\section{Minimum thickness of a ferroelectric nitride in series with a dielectric}

\subsection{Model and conventions}

A ScAlN film of thickness $d_f$ and an AlN interlayer of thickness $d_i$ lie between two metal electrodes, which are joined by a wire. The $c$ axis of both layers is normal to the interfaces. Fields $E$, displacements $D$ and polarisations are components along this normal, with one positive direction for the whole stack. All permittivities $\varepsilon$ are absolute; division by $\varepsilon_0$ gives the relative ones.

The model rests on the following premises. Both layers are laterally uniform, and the polarisation is uniform through the ScAlN. The electrodes are ideal metals with equal work functions. There is no free charge in the layers or at their common interface. The AlN is a linear dielectric of permittivity $\varepsilon_i$ with no fixed polarisation. The switchable polarisation $P$ of the ScAlN is measured from the state about which its energy is even, and its Landau energy density is
\begin{equation}
f(P)=-\frac{a}{2}P^2+\frac{b}{4}P^4,\qquad a>0,\quad b>0,
\label{eq:landau}
\end{equation}
with $a$ and $b$ independent of thickness. The remaining, linear response of the ScAlN is described by the background permittivity $\varepsilon_b$. In a field $E_f$ the polarisation obeys the equation of state
\begin{equation}
E_f=\frac{\mathrm{d}f}{\mathrm{d}P}=-aP+bP^3 .
\label{eq:state}
\end{equation}

At zero field the polar solutions are $P=\pm P_s$ with $P_s^2=a/b$. Differentiation of Eq.~\eqref{eq:state} at these points gives $\mathrm{d}E_f/\mathrm{d}P=-a+3bP_s^2=2a$. The full small-signal permittivity of the polar film, background and polar response together, is therefore
\begin{equation}
\varepsilon_F=\left.\frac{\mathrm{d}D}{\mathrm{d}E_f}\right|_{P_s}
=\varepsilon_b+\frac{1}{2a}.
\label{eq:full}
\end{equation}

The numerical case has $d_i=2$~nm. For the interlayer, $\varepsilon_i/\varepsilon_0=9.21$ is the static dielectric constant of bulk AlN parallel to $c$ (compiled value, Feneberg 2013). The ScAlN is represented by the assumed parameters $1/(a\varepsilon_0)=22$ and $\varepsilon_b/\varepsilon_0=5$, for which Eq.~\eqref{eq:full} gives $\varepsilon_F/\varepsilon_0=16$. The thicknesses obtained below are results of this model.

\subsection{Incorrect attempt}

The derivation in this subsection is wrong, and so is its result. It sets out to find the smallest $d_f$ for which the short-circuited stack has a uniform state with $P\neq0$.

The attempt takes the permittivity of the polar film, $\varepsilon_F$, as the permittivity of the ScAlN and adds the polarisation:
\begin{equation}
D=\varepsilon_F E_f+P
\qquad\text{(wrong)}.
\label{eq:faulty}
\end{equation}
Continuity of $D$ at the interface and zero voltage across the stack then read
\begin{equation}
\varepsilon_F E_f+P=\varepsilon_i E_i,\qquad
E_f d_f+E_i d_i=0
\qquad\text{(first relation wrong)}.
\end{equation}
Elimination of $E_i$ gives the depolarising field
\begin{equation}
E_f=-\frac{d_i P}{\varepsilon_i d_f+\varepsilon_F d_i}
\qquad\text{(wrong)}.
\label{eq:wrongfield}
\end{equation}
Inserted into Eq.~\eqref{eq:state} and divided by $P\neq0$, this becomes
\begin{equation}
bP^2=a-\frac{d_i}{\varepsilon_i d_f+\varepsilon_F d_i}
\qquad\text{(wrong)}.
\label{eq:wrongP}
\end{equation}
The right-hand side has to be positive, so the attempt concludes
\begin{equation}
d_f>d_{\mathrm{wrong}}=\frac{d_i}{\varepsilon_i}\left(\frac1a-\varepsilon_F\right)
\qquad\text{(wrong)}.
\label{eq:wrongmin}
\end{equation}
For the numerical case it reports a minimum ScAlN thickness of 1.30~nm.

\subsection{The symptom}

Equation~\eqref{eq:faulty} can be tested on the ScAlN film alone. Let the film be in the state $P_s$ and let the field change by a small amount. The permittivity that follows from Eq.~\eqref{eq:faulty} is
\begin{equation}
\left.\frac{\mathrm{d}D}{\mathrm{d}E_f}\right|_{P_s}
=\varepsilon_F+\left.\frac{\mathrm{d}P}{\mathrm{d}E_f}\right|_{P_s}
=\varepsilon_F+\frac{1}{2a}
=\varepsilon_b+\frac1a .
\label{eq:symptom}
\end{equation}
By its definition in Eq.~\eqref{eq:full}, this derivative has to equal $\varepsilon_F$. In the numerical case a relative permittivity of 16 goes in and one of 27 comes out. The excess is $1/(2a)$, which is the polar part of $\varepsilon_F$. The polar response has been counted twice.

\subsection{The faulty line}

The fault lies in Eq.~\eqref{eq:faulty}; the algebra after it is sound. Near the state $P_s$ the equation of state gives $P=P_s+E_f/(2a)$ to first order in the field. The displacement can then be written in two equivalent ways,
\begin{equation}
D=\varepsilon_b E_f+P
\qquad\text{or}\qquad
D=\varepsilon_F E_f+P_s .
\label{eq:twoforms}
\end{equation}
In the first form $P$ varies with the field and carries the polar response. In the second form $P_s$ is a constant and $\varepsilon_F$ carries that response. Equation~\eqref{eq:faulty} joins the permittivity of the second form to the polarisation of the first.

The threshold calls for the first form. The second is an expansion about $P_s$, whereas the derivation below shows that $P$ tends to zero as the film is thinned to its minimum thickness. The mended line is
\begin{equation}
D=\varepsilon_b E_f+P .
\label{eq:mended}
\end{equation}

\subsection{Mended derivation}

With Eq.~\eqref{eq:mended}, the two electrostatic conditions are
\begin{equation}
\varepsilon_b E_f+P=\varepsilon_i E_i,\qquad
E_f d_f+E_i d_i=0 .
\label{eq:conditions}
\end{equation}
Their solution is
\begin{equation}
E_f=-\frac{d_i P}{S},\qquad
E_i=\frac{d_f P}{S},\qquad
S=\varepsilon_i d_f+\varepsilon_b d_i .
\label{eq:fields}
\end{equation}
The field in the ScAlN opposes $P$.

At zero voltage the wire does no electrical work on the stack when charge passes through it. The energy per area is thus the Landau energy plus the field energies of the two linear responses:
\begin{equation}
G(P)=d_f f(P)+\frac{d_f\varepsilon_b E_f^2}{2}+\frac{d_i\varepsilon_i E_i^2}{2}.
\label{eq:energy}
\end{equation}
With the fields of Eq.~\eqref{eq:fields}, the last two terms add up to
\begin{equation}
\frac{d_f d_i\left(\varepsilon_b d_i+\varepsilon_i d_f\right)P^2}{2S^2}
=\frac{d_f d_i P^2}{2S},
\end{equation}
so that
\begin{equation}
\frac{G(P)}{d_f}=-\frac{\alpha}{2}P^2+\frac b4P^4,\qquad
\alpha=a-\frac{d_i}{S}.
\label{eq:reduced}
\end{equation}
The interlayer lowers the quadratic coefficient from $a$ to $\alpha$ and leaves the quartic one unchanged. Setting $\mathrm{d}G/\mathrm{d}P=0$ gives $-aP+bP^3=-d_iP/S$, which is Eq.~\eqref{eq:state} with the depolarising field of Eq.~\eqref{eq:fields}.

If $\alpha\le0$, $G$ rises with $|P|$ from its value at $P=0$, and no uniform polar state exists. If $\alpha>0$, $G$ has two minima at
\begin{equation}
P=\pm\sqrt{\frac{\alpha}{b}},\qquad
G=-\frac{d_f\alpha^2}{4b},
\label{eq:minima}
\end{equation}
which lie below $G(0)=0$. A uniform polar state therefore exists if and only if $\alpha>0$, that is, $aS>d_i$. Solved for the film thickness, this is
\begin{equation}
\boxed{\;d_f>d_{\min}=\frac{d_i}{\varepsilon_i}\left(\frac1a-\varepsilon_b\right)\;}
\qquad\text{for }\frac1a>\varepsilon_b .
\label{eq:result}
\end{equation}
As $d_f$ falls to $d_{\min}$, $\alpha$ and with it $P$ go to zero. If $1/a\le\varepsilon_b$, then $aS>d_i$ holds for every $d_f>0$, and the model has no minimum thickness. The coefficient $b$ sets the size of $P$ but does not enter the threshold.

A second route confirms the result. For infinitesimal $P$, Eq.~\eqref{eq:state} reduces to $E_f=-aP$, so the ScAlN responds with the permittivity $\varepsilon_b-1/a$. Zero voltage then requires
\begin{equation}
D\left(\frac{d_f}{\varepsilon_b-1/a}+\frac{d_i}{\varepsilon_i}\right)=0 .
\label{eq:series}
\end{equation}
A solution with $D\neq0$ needs a vanishing bracket, which gives $d_f=d_{\min}$. At the threshold the negative inverse capacitance of the unpolarised ScAlN cancels the positive one of the AlN.

The full permittivity has a legitimate use as a source of $a$. Equation~\eqref{eq:full} gives $1/a=2(\varepsilon_F-\varepsilon_b)$, and Eq.~\eqref{eq:result} becomes
\begin{equation}
d_{\min}=\frac{d_i}{\varepsilon_i}\left(2\varepsilon_F-3\varepsilon_b\right).
\label{eq:fromfull}
\end{equation}
At fixed $\varepsilon_b$, a larger $\varepsilon_F$ raises the minimum thickness.

\subsection{Size of the error}

For the 2~nm interlayer, Eq.~\eqref{eq:result} gives $d_{\min}=3.69$~nm. The incorrect attempt gave 1.30~nm, which is 35.3\,\% of the correct value. The difference follows from Eqs.~\eqref{eq:full}, \eqref{eq:wrongmin} and \eqref{eq:result}:
\begin{equation}
d_{\min}-d_{\mathrm{wrong}}
=\frac{d_i\left(\varepsilon_F-\varepsilon_b\right)}{\varepsilon_i}
=\frac{d_i}{2a\varepsilon_i},
\label{eq:error}
\end{equation}
here 2.39~nm. It is proportional to the interlayer thickness and independent of $\varepsilon_b$ at fixed $a$. The ratio of the two thresholds is
\begin{equation}
\frac{d_{\mathrm{wrong}}}{d_{\min}}
=\frac12-\frac{\varepsilon_b}{2\left(1/a-\varepsilon_b\right)} .
\label{eq:ratio}
\end{equation}
For $1/a>\varepsilon_b>0$ it is smaller than one half, so the slip underestimates the minimum thickness by more than a factor of two wherever $d_{\mathrm{wrong}}$ is positive. For $\varepsilon_b<1/a\le2\varepsilon_b$ the ratio is zero or negative: the faulty criterion then admits every film thickness, although $d_{\min}$ is positive.

The error also reaches the polarisation. Division of $P^2=\alpha/b$ by $P_s^2=a/b$ gives
\begin{equation}
\frac{|P|}{P_s}=\sqrt{1-\frac{d_i}{a\left(\varepsilon_i d_f+\varepsilon_b d_i\right)}}
\qquad (d_f>d_{\min}),
\label{eq:fraction}
\end{equation}
and $P=0$ for thinner films. The faulty version has $\varepsilon_F$ in place of $\varepsilon_b$ and $d_{\mathrm{wrong}}$ in place of $d_{\min}$. The two versions compare as follows for the 2~nm interlayer.

\begin{center}
\begin{tabular}{ccc}
\hline
$d_f$ (nm) & $|P|/P_s$, correct & $|P|/P_s$, wrong \\
\hline
1 & 0 & 0 \\
2.5 & 0 & 0.448 \\
5 & 0.464 & 0.660 \\
10 & 0.754 & 0.803 \\
\hline
\end{tabular}
\end{center}

The film of 2.5~nm lies between the two thresholds. The faulty calculation assigns it a polar state, whereas the mended one leaves it unpolarised. At 5~nm both calculations give a polar state, and the slip overestimates $|P|$ by 42.5\,\%. At 10~nm the overestimate is 6.50\,\%. As $d_f$ grows at fixed $d_i$, both versions of Eq.~\eqref{eq:fraction} tend to one, and the error in the polarisation vanishes. The error in the minimum thickness, Eq.~\eqref{eq:error}, does not depend on $d_f$.

The correct curve lies above the wrong one by the same 2.39 nm at every $|P|/P_s$ when the film thickness of the polar state is plotted against its polarisation. At $P=0$ the two curves start from $d_{\min}$ and $d_{\mathrm{wrong}}$. The interlayer thickness is fixed at 2 nm, with $\varepsilon_i/\varepsilon_0=9.21$, $1/(a\varepsilon_0)=22$ and $\varepsilon_b/\varepsilon_0=5$.

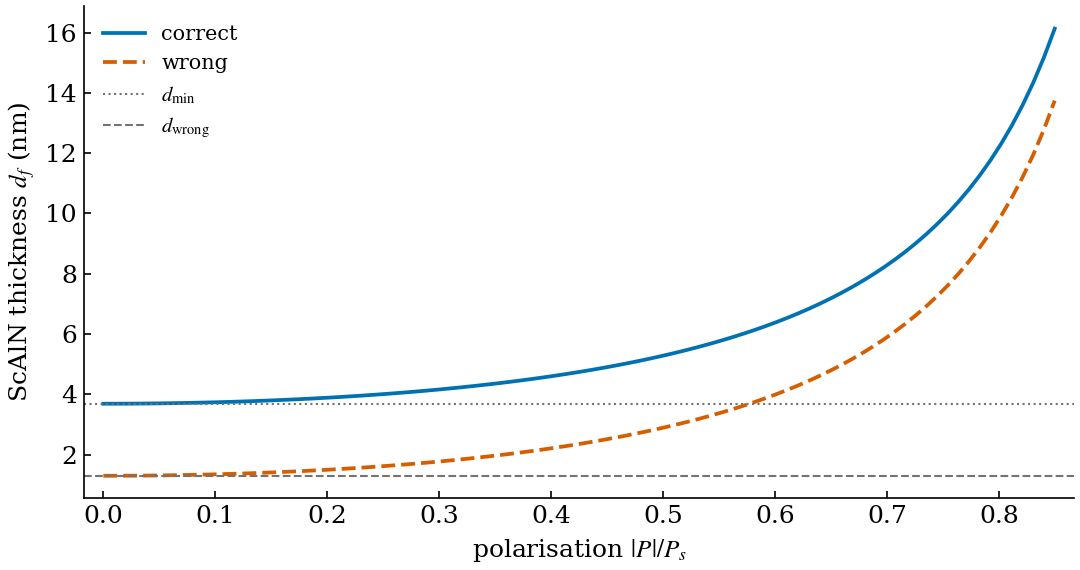

